A line gate is to cross a ballistic conductor whose surface carries a single helical Dirac cone. It must remove a fixed share of the conductance, and the remainder may change by no more than 1% when the gate strength drifts by 10%. The strength enters as a phase, $Z=\int V\,dx/\hbar v$, with $V$ the gate potential and $v$ the Dirac velocity. Choose $Z$ from the non-zero values drawn, which were calculated for a non-magnetic barrier much thinner than the Fermi wavelength.

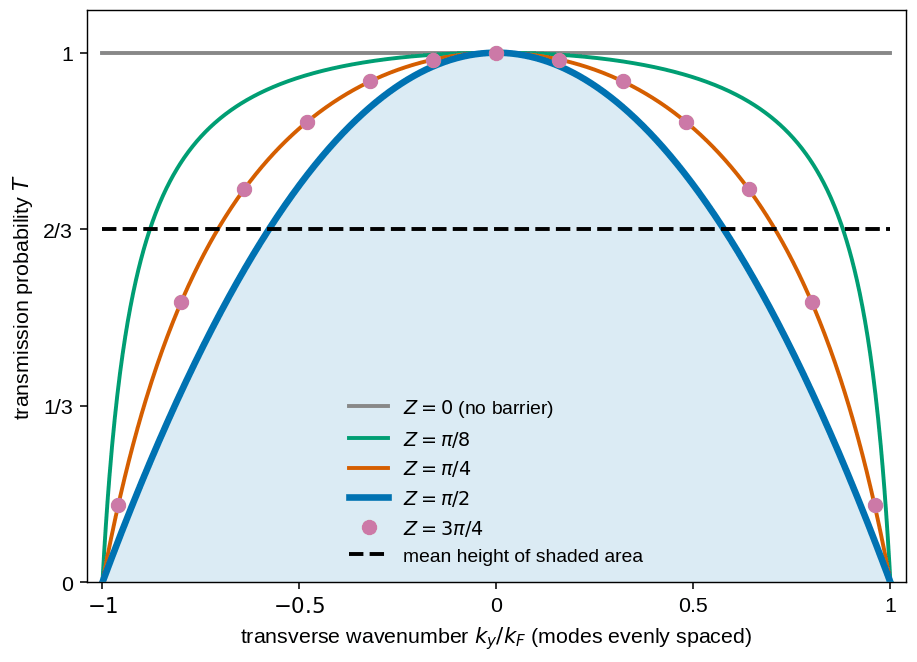

**Find where drift matters least.** Follow the vertical line at $k_y/k_F=0.8$. From teal to orange, $T$ falls by about 0.26 for a phase step of $\pi/8$. From orange to blue it falls by only about 0.17, for a step twice as long. The response to $Z$ is dying out.

The pink points show where it ends. They lie as far beyond blue in phase as orange lies before it; compare their heights with the orange curve.

**Why the setting is stable.** The barrier rotates the electron's spin by $2Z$ about an axis along the barrier. Phases $\pi/2\pm\delta$ give rotations $\pi\pm2\delta$, which are equivalent to turns of equal size in opposite senses. Both senses transmit equally, so the term linear in $\delta$ must vanish in every mode.

**Choice: $Z=\pi/2$.** The modes are evenly spaced, so the dashed line gives the fraction of conductance that remains.

**Margin.** Near this setting, with $u=k_y/k_F$,

$$T\approx(1-u^2)(1+\delta^2u^2).$$

Averaged over $u$, the conductance rises by a relative amount $\delta^2/5$. A 10% drift means $\delta=0.157$ and a change of 0.5%, half the allowance. The 1% limit is reached at $\delta\approx0.22$, a drift of 14%. At $Z=\pi/4$, a 10% drift would already cost more than 2%.

**Before building it:** on a Bi₂Se₃-like surface, a 1 nm gate needs roughly 0.5 eV to reach this phase. Bulk states then take part, and this margin no longer applies.